EVOLUTION OF THE LONGITUDINAL POLARISATION

1. Conventions and premises

Units are SI. The laboratory frame is inertial, with time t and fields E, B, taken at the position of the particle. The particle has mass m, signed charge q and velocity v. Write

  v = βc n,  |n| = 1,  γ = 1/√(1 − β²),  dτ = dt/γ.

Thus βc is the speed, n the direction of motion and τ the proper time. Any three-vector x splits as

  x = x∥ n + x⊥,  x∥ = n·x,  n·x⊥ = 0.

Four-vectors are written X = (X⁰, x), Y = (Y⁰, y), with the scalar product

  ⟨X, Y⟩ = X⁰Y⁰ − x·y.

The four-velocity divided by c is U = γ(1, βn), so ⟨U, U⟩ = 1.

The electromagnetic field tensor acts on four-vectors as the linear map

  FX = (E·x/c, X⁰E/c + x×B).  (1)

Since F is a tensor, FX is a four-vector, and (1) holds in each inertial frame with the fields of that frame. From (1),

  ⟨Y, FX⟩ = (Y⁰ E·x − X⁰ E·y)/c − y·(x×B).

Both terms change sign when X and Y are exchanged. Hence

  ⟨Y, FX⟩ = −⟨X, FY⟩,  ⟨X, FX⟩ = 0.  (2)

Premises:

P1. The particle follows a classical path under the Lorentz force, dU/dτ = (q/m) FU. Forces of field gradients on the magnetic moment and radiation reaction are left out.

P2. The spin is described by a four-vector S. In the instantaneous rest frame S = (0, s). That frame is reached from the laboratory by a boost without rotation, which fixes the axes to which s refers.

P3. The particle has the magnetic moment μ = (g/2)(q/m) s, with constant g, and no electric dipole moment. In the inertial frame in which it is momentarily at rest, the spatial part of S changes at the rate μ×B′, where B′ is the magnetic field in that frame.

P4. The particle is moving, β > 0, so that n is defined.

The anomaly is a = g/2 − 1. The helicity is s∥ = n·s. For spin ½, s stands for the expectation value of the spin, P = s/(ħ/2) is the polarisation vector, and P∥ = s∥/(ħ/2) is the longitudinal polarisation. The equations of motion below are linear in s, so they hold for P as well.

The helicity can change in two ways: s turns, and n turns. Both rates are needed.

2. Turning of the direction of motion

Insert U in (1):

  FU = γ(β E∥/c, E/c + β n×B).

With d/dτ = γ d/dt, the time and space parts of P1 are

  dγ/dt = qβE∥/(mc),  (3)

  d(γβn)/dt = (q/m)(E/c + β n×B).  (4)

The left side of (4) is n d(γβ)/dt + γβ dn/dt. Since |n| = 1, dn/dt is perpendicular to n, and so is n×B. The transverse part of (4), divided by γβ (P4), is therefore

  dn/dt = (q/γm)[E⊥/(βc) + n×B].  (5)

By (3), E∥ changes the speed. By (5), E⊥ and B⊥ change the direction.

3. The spin four-vector in the laboratory

A four-vector with rest-frame components (X′⁰, x′) has, by the Lorentz boost along n, the laboratory components

  X⁰ = γ(X′⁰ + βx′∥),  x∥ = γ(x′∥ + βX′⁰),  x⊥ = x′⊥.

Apply this to (0, s) and call the spatial part of the result σ:

  S = (S⁰, σ),  S⁰ = γβ s∥,  σ = γ s∥ n + s⊥.  (6)

Introduce a longitudinal unit four-vector and a transverse remainder,

  L = γ(β, n),  S⊥ = (0, s⊥).

Then (6) reads

  S = s∥ L + S⊥.  (7)

Direct evaluation, with γ²(1 − β²) = 1, gives

  ⟨L, L⟩ = −1,  ⟨L, U⟩ = 0,  ⟨L, S⊥⟩ = 0,  ⟨U, S⊥⟩ = 0.

Three relations follow from (7):

  ⟨U, S⟩ = 0,  ⟨S, S⟩ = −|s|²,  s∥ = −⟨L, S⟩.  (8)

The last one expresses the helicity as a scalar product. Its rate of change thus follows from dS/dτ and dL/dτ.

4. Covariant equation of motion of the spin

Work first in the inertial frame in which the particle is momentarily at rest. There U = (1, 0) and S = (0, s), and (1) gives

  FS = (E′·s/c, s×B′).

By P3 the spatial part of dS/dτ in this frame is (g/2)(q/m) s×B′. This equals the spatial part of (g/2)(q/m) FS. The difference of the two four-vectors has no spatial part in this frame, so it is a multiple of U:

  dS/dτ = (g/2)(q/m) FS + λU.  (9)

Equation (9) relates four-vectors and therefore holds in every inertial frame.

The scalar λ is fixed by the constraint ⟨U, S⟩ = 0, which holds along the whole path. Differentiate it:

  ⟨U, dS/dτ⟩ + ⟨S, dU/dτ⟩ = 0.

Insert (9) in the first term and P1 in the second:

  (g/2)(q/m)⟨U, FS⟩ + λ + (q/m)⟨S, FU⟩ = 0.

By (2), ⟨U, FS⟩ = −⟨S, FU⟩. Hence

  λ = (q/m)(g/2 − 1)⟨S, FU⟩ = (q/m) a ⟨S, FU⟩,

and (9) becomes the Bargmann–Michel–Telegdi equation,

  dS/dτ = (q/m)[(g/2) FS + a ⟨S, FU⟩ U].  (10)

Take the scalar product of (10) with S. The first term vanishes by (2), the second by (8). So ⟨S, S⟩ is constant, and with it |s|. The fields turn the rest-frame spin without changing its length.

5. The equation for the helicity

Differentiate s∥ = −⟨L, S⟩:

  ds∥/dτ = −⟨L, dS/dτ⟩ − ⟨dL/dτ, S⟩.  (11)

Step 1: the change of S. Insert (10) in the first product. The term along U drops out because ⟨L, U⟩ = 0. In the remaining term write S as in (7). The longitudinal piece drops out because ⟨L, FL⟩ = 0 by (2). This leaves

  ⟨L, dS/dτ⟩ = (g/2)(q/m)⟨L, FS⊥⟩.

From (1), FS⊥ = (E·s⊥/c, s⊥×B). Therefore

  ⟨L, FS⊥⟩ = γ[β E·s⊥/c − n·(s⊥×B)].

The triple product is n·(s⊥×B) = −s⊥·(n×B), so

  ⟨L, dS/dτ⟩ = γ (g/2)(q/m) s⊥·(βE/c + n×B).  (12)

Step 2: the change of L. Introduce the rapidity η by γ = cosh η, γβ = sinh η. Then

  U = (cosh η, n sinh η),  L = (sinh η, n cosh η).

Differentiate L, once through η and once through n:

  dL/dτ = (dη/dτ) U + (0, γ dn/dτ).

The first term is orthogonal to S by (8), so a change of speed contributes nothing. In the second, dn/dτ is perpendicular to n and picks out the part s⊥ of σ. With the minus sign of the spatial scalar product and dn/dτ = γ dn/dt,

  ⟨dL/dτ, S⟩ = −γ² s⊥·dn/dt.  (13)

Step 3: the sum. Insert (12) and (13) in (11), and divide by γ to pass from τ to t:

  ds∥/dt = −s⊥·[(g/2)(q/m)(βE/c + n×B) − γ dn/dt].  (14)

The first term in the bracket comes from the torque on the moment, the second from the turning of the axis n. By (5),

  γ dn/dt = (q/m)[E⊥/(βc) + n×B].

Collect the terms, using s⊥·E⊥ = s⊥·E. The coefficient of (q/m) n×B is g/2 − 1 = a. The coefficient of (q/m) E/c is gβ/2 − 1/β. The result is

  d(n·s)/dt = −(q/m) s⊥·[a n×B + (gβ/2 − 1/β) E/c].  (15)

This is the evolution equation of the longitudinal polarisation. In it s is the rest-frame spin, while t, n, E and B belong to the laboratory. It holds under P1–P4 for 0 < β < 1. The derivation put no further condition on how the fields vary in space or time.

For later use define the transverse vector

  w = (q/m)[a n×B + (gβ/2 − 1/β) E⊥/c],  (16)

so that (15) reads ds∥/dt = −s⊥·w.

6. The companion equation for a transverse component

Equation (15) contains s⊥, so a second equation is needed to close the system. Let j(t) be a unit vector that stays perpendicular to n. By (6) the component of the spin along j is s_j = j·s = j·σ. Hence

  ds_j/dt = j·dσ/dt + σ·dj/dt.

First term. Use the spatial part of (10), divided by γ. The spatial part of U lies along n and drops out. With (1),

  j·dσ/dt = (g/2)(q/γm) j·(S⁰E/c + σ×B).

Insert (6):

  j·dσ/dt = (g/2)(q/m) s∥ j·(βE/c + n×B) + (g/2)(q/γm) j·(s⊥×B).

The product s⊥×B⊥ lies along n, so j·(s⊥×B) = B∥ j·(s⊥×n).

Second term. Differentiating j·n = 0 gives n·dj/dt = −j·dn/dt. With (6),

  σ·dj/dt = s⊥·dj/dt − γ s∥ j·dn/dt.

Add the two. The terms proportional to s∥ combine into the bracket of (14), whose transverse part is w:

  ds_j/dt = s∥ j·w + (g/2)(q/γm) B∥ j·(s⊥×n) + s⊥·dj/dt.  (17)

The same vector w thus governs the transfer from s⊥ to s∥ in (15) and the transfer from s∥ to s⊥ in (17). The second term of (17) turns s⊥ about n. The third accounts for any rotation of the chosen axis j about n.

7. Consequences for a general path

Split the turning rate (5) into an electric and a magnetic part:

  ṅ_E = qE⊥/(γmβc),  ṅ_B = (q/γm) n×B.

Eliminate the fields from (16) in favour of these rates:

  w = aγ ṅ_B − K ṅ_E,  (18)

where K = −γβ(gβ/2 − 1/β) = γ(1 − gβ²/2). With g/2 = 1 + a and 1 − β² = 1/γ², this factor takes the forms

  K = 1/γ − aγβ² = (1 + a)/γ − aγ.  (19)

(a) Fields along the motion. If E and B are both parallel to n, then w = 0. The helicity is constant, even though E∥ changes the speed.

(b) Pure magnetic field. For E = 0, (15) reduces to

  ds∥/dt = −(aq/m) s⊥·(n×B).

The rate is proportional to the anomaly and does not contain γ. For g = 2 it vanishes for every s and every B. Hence, under P1–P4, a particle with g = 2 keeps its helicity in any static magnetic field, uniform or not. In (14) the torque term and the turning term then cancel.

(c) Pure electric field. For B = 0, (15) and (18) give

  ds∥/dt = K s⊥·ṅ_E.

For g = 2 the factor is K = 1/γ, which is not zero. An electric deflection therefore changes the helicity even without an anomaly.

(d) Dependence on energy. For a > 0 the last form of (19) shows that K falls monotonically with γ, starting from K = 1 at γ = 1. It passes through zero at

  γ² = 1 + 1/a, that is, γβ = 1/√a.

At this momentum the electric field drops out of (15).

8. Motion in a plane

Let k be a fixed unit vector. Suppose that along the path E·k = 0 and B = B_k k, and that initially n·k = 0. By (4) the momentum along k stays zero, so the path lies in a plane with normal k.

Define b = k×n. The triad (n, b, k) is right-handed, and n×k = −b. Let θ be the angle through which n has turned about k, counted positive from n towards b. Then

  dn/dt = (dθ/dt) b,  db/dt = −(dθ/dt) n.

With E_b = E·b and n×B = −B_k b, equation (5) gives

  dθ/dt = (q/γm)[E_b/(βc) − B_k].  (20)

Likewise (16) gives w = ωb, with

  ω = (q/m)[(gβ/2 − 1/β) E_b/c − aB_k].  (21)

Write s = s∥ n + s_b b + s_k k. Use (15) for s∥, and (17) with j = b and with j = k. In both uses of (17) the second term vanishes because B∥ = 0. The third vanishes because db/dt lies along n and k is constant. So

  ds∥/dt = −ω s_b,  ds_b/dt = ω s∥,  ds_k/dt = 0.  (22)

The component normal to the plane is conserved. The other two combine into

  d(s∥ + i s_b)/dt = iω (s∥ + i s_b).

Put s∥ + i s_b = s_p exp(iφ). Here s_p is the length of the in-plane spin, and φ is its angle from the momentum, counted in the same sense as θ. Then s_p is constant and

  dφ/dt = ω.  (23)

Magnetic bend. For E = 0, (20) gives dθ/dt = −qB_k/(γm) and (21) gives ω = −aqB_k/m. Thus dφ = aγ dθ. By (3) γ is constant, so a bend by θ changes φ by

  Δφ = aγθ.

For a > 0 the spin runs ahead of the momentum.

Crossed fields without deflection. By (20) the path is straight if E_b = βcB_k. Then (21) gives

  ω = (q/m) B_k [(1 + a)β² − 1 − a] = −gqB_k/(2γ²m).

The spin turns in the plane while the momentum keeps its direction.

9. Electrostatic bend at constant speed

Set B = 0. By (20), qE_b/(mc) = γβ dθ/dt. Insert this in (21) and use (23):

  dφ/dt = γβ(gβ/2 − 1/β) dθ/dt = −K dθ/dt.

For any planar electrostatic bend, therefore, Δφ = −∫K dθ.

Now require E∥ = 0 along the path, so that the path lies on an equipotential. By (3) γ is constant, and so is K. A bend by θ then gives

  Δφ = −Kθ = −θ (1/γ − aγβ²).  (24)

The spin turns relative to the momentum by θ(1/γ − aγβ²). The minus sign means that, for K > 0, it lags behind the momentum. The field strength, the radius of curvature and the sign of the charge have dropped out; θ, γ and a determine the result.

In components, with θ = 0 at the entrance,

  s∥(θ) = s∥(0) cos Kθ + s_b(0) sin Kθ,
  s_b(θ) = −s∥(0) sin Kθ + s_b(0) cos Kθ.  (25)

Measured against the fixed laboratory axes, the in-plane part of s turns by Δχ = θ + Δφ = (1 − K)θ. With K = γ(1 − gβ²/2),

  Δχ = (g/2)γβ² θ − (γ − 1) θ.  (26)

The two terms can be identified separately. By the Lorentz transformation of the fields, the rest frame has the magnetic field

  B′ = −γβ n×E/c = −(γβE_b/c) k.

The torque of P3 turns the spin about k at the rate (g/2)(q/m) γβE_b/c per unit proper time. Per unit laboratory time this is (g/2)(q/m) βE_b/c = (g/2)γβ² dθ/dt, which gives the first term of (26). The second term does not contain g and is present without any torque. It is the Thomas precession.

For small β, γ − 1 = β²/2 + O(β⁴), and (26) becomes

  Δχ = (g − 1)β²θ/2 + O(β⁴).

For g = 2 the Thomas term thus removes half of the torque term at order β². In the limit β → 0 the spin keeps its direction in space, and Δφ → −θ is due to the turning of the momentum.

Conversion of longitudinal into transverse polarisation. Let s_b(0) = 0 and K > 0. By (25) the helicity first vanishes when Kθ = π/2. At given energy this requires the bend angle

  θ* = (π/2)/K.  (27)

At a given bend angle θ > π/2 it requires K to take the value K* = π/(2θ). By (19) the corresponding γ solves

  aγ² + K*γ − (1 + a) = 0.

For a > 0 this quadratic has one positive root,

  γ* = 2(1 + a)/[K* + √(K*² + 4a(1 + a))].  (28)

Since K* < 1, consequence (d) of section 7 gives γ* > 1.

10. The spherical deflector

Model: two concentric spherical electrodes of radii R₁ < R₂ enclose a sector that subtends the angle θ at their centre. Inside the sector the field is that of a complete spherical capacitor. Outside it the field and the potential are zero; fringe fields are left out. The reference path is an arc of a great circle of radius R₀, with R₁ < R₀ < R₂.

The spherically symmetric solution of Laplace's equation that vanishes at r = R₀ is

  V(r) = A(1/r − 1/R₀),

and its field points along the outward radius with the component A/r².

On the reference path the field is perpendicular to n, so the speed is constant and (24) applies. Since V(R₀) = 0, the kinetic energy T = (γ − 1)mc² on the arc equals that of the incoming beam.

Choose k so that θ increases along the path. Then b points to the centre, E_b = −A/R₀², and dθ/dt = βc/R₀. Equation (20) with B = 0 becomes the condition for the circular path:

  qE_b = γβ²mc²/R₀.  (29)

Hence A = −γβ²mc²R₀/q, and the electrodes must be held at

  V₁ = −(γβ²mc²/q)(R₀/R₁ − 1),
  V₂ = −(γβ²mc²/q)(R₀/R₂ − 1).  (30)

For q < 0 the inner electrode is positive and the outer one negative. The transit time is

  t₀ = R₀θ/(βc).  (31)

11. Numerical illustration: 108° spherical deflector for 100 keV electrons

Electrons of kinetic energy T = 100 keV follow the reference path through θ = 108°. They enter fully polarised along the momentum: P∥ = 1, P_b = P_k = 0. The radii are assumed parameters of the model: R₁ = 95 mm, R₀ = 100 mm, R₂ = 105 mm. The constants of the electron are q = −e, mc² = 510.999 keV and a = 0.0011597.

Kinematics:

  γ = 1 + T/(mc²) = 1.19570,
  β = √(1 − 1/γ²) = 0.54822,
  γβ²mc² = 183.6 keV.

Field, electrode potentials and transit time of the model, from (29)–(31):

  |E_b| = 1.836 × 10⁶ V/m,
  V₁ = 9.66 kV,  V₂ = −8.74 kV,
  t₀ = 1.147 ns.

The momentum turns at the rate dθ/dt = 1.644 rad/ns. By (21) the spin turns relative to it at ω = −1.374 rad/ns.

The factor (19) is

  K = 1/γ − aγβ² = 0.836334 − 0.000417 = 0.835917.

By (24) the spin lags behind the momentum by

  Kθ = 90.324° − 0.045° = 90.279°.

The first term is the value for g = 2, the second the contribution of the anomaly. The same angle is obtained as −ωt₀. It does not depend on the assumed radii.

Against the laboratory axes, by (26), the torque turns the spin forward by 38.856° and the Thomas precession turns it back by 21.135°. The net turn is Δχ = 17.721°, while the momentum turns by 108°.

The lag exceeds a right angle by 0.279°. By (27) a right angle is reached at this energy with θ* = 107.67°. By (28) it is reached at the given bend angle with T = (γ* − 1)mc² = 101.9 keV.

For the given angle and energy, (25) yields the polarisation at the exit:

  P∥ = cos Kθ = -0.0049,
  P_b = −sin Kθ = -0.99999,
  P_k = 0.

Since b points to the centre and P_b is negative, the electrons leave polarised transversely, in the plane of the bend and away from the centre of the spheres, with a residual longitudinal polarisation of -0.0049.

How does the polarisation at the exit depend on the energy of the electrons? The plot shows P∥ and P_b from (25) against T, with and without the anomaly, for θ = 108° and P∥ = 1 at the entrance, the field being matched to each energy by (29). The helicity passes through zero at T = 101.9 keV, where the anomaly hardly matters, and is fully preserved at T = 14.5 MeV, where K vanishes and P_b changes sign, which it never does for g = 2.

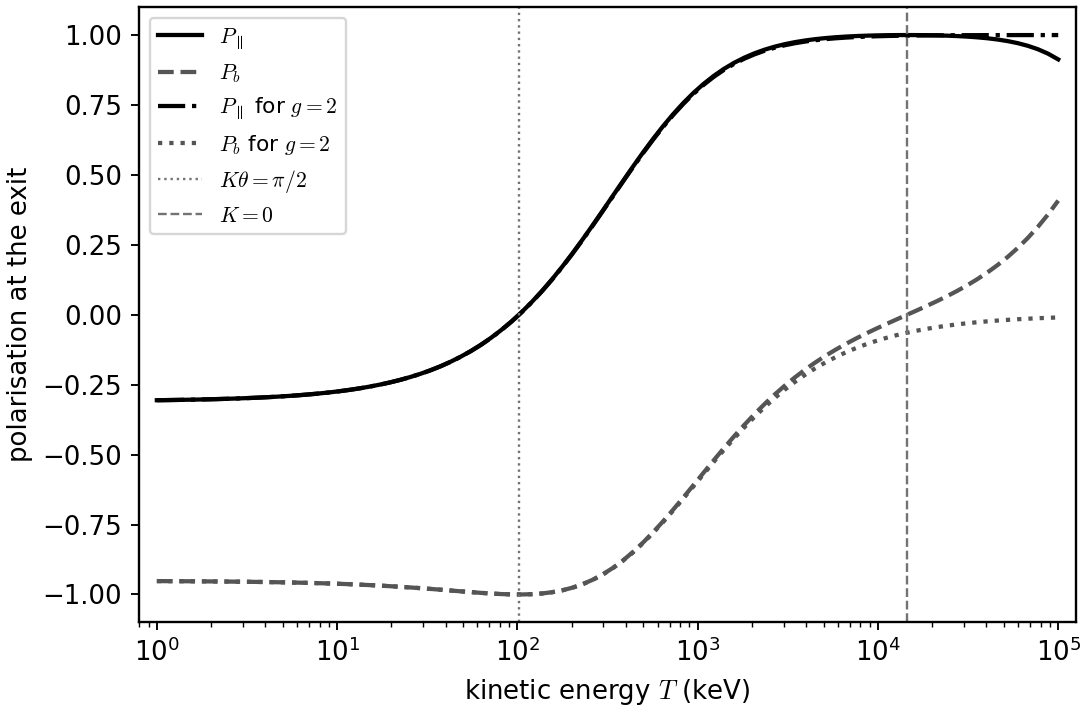

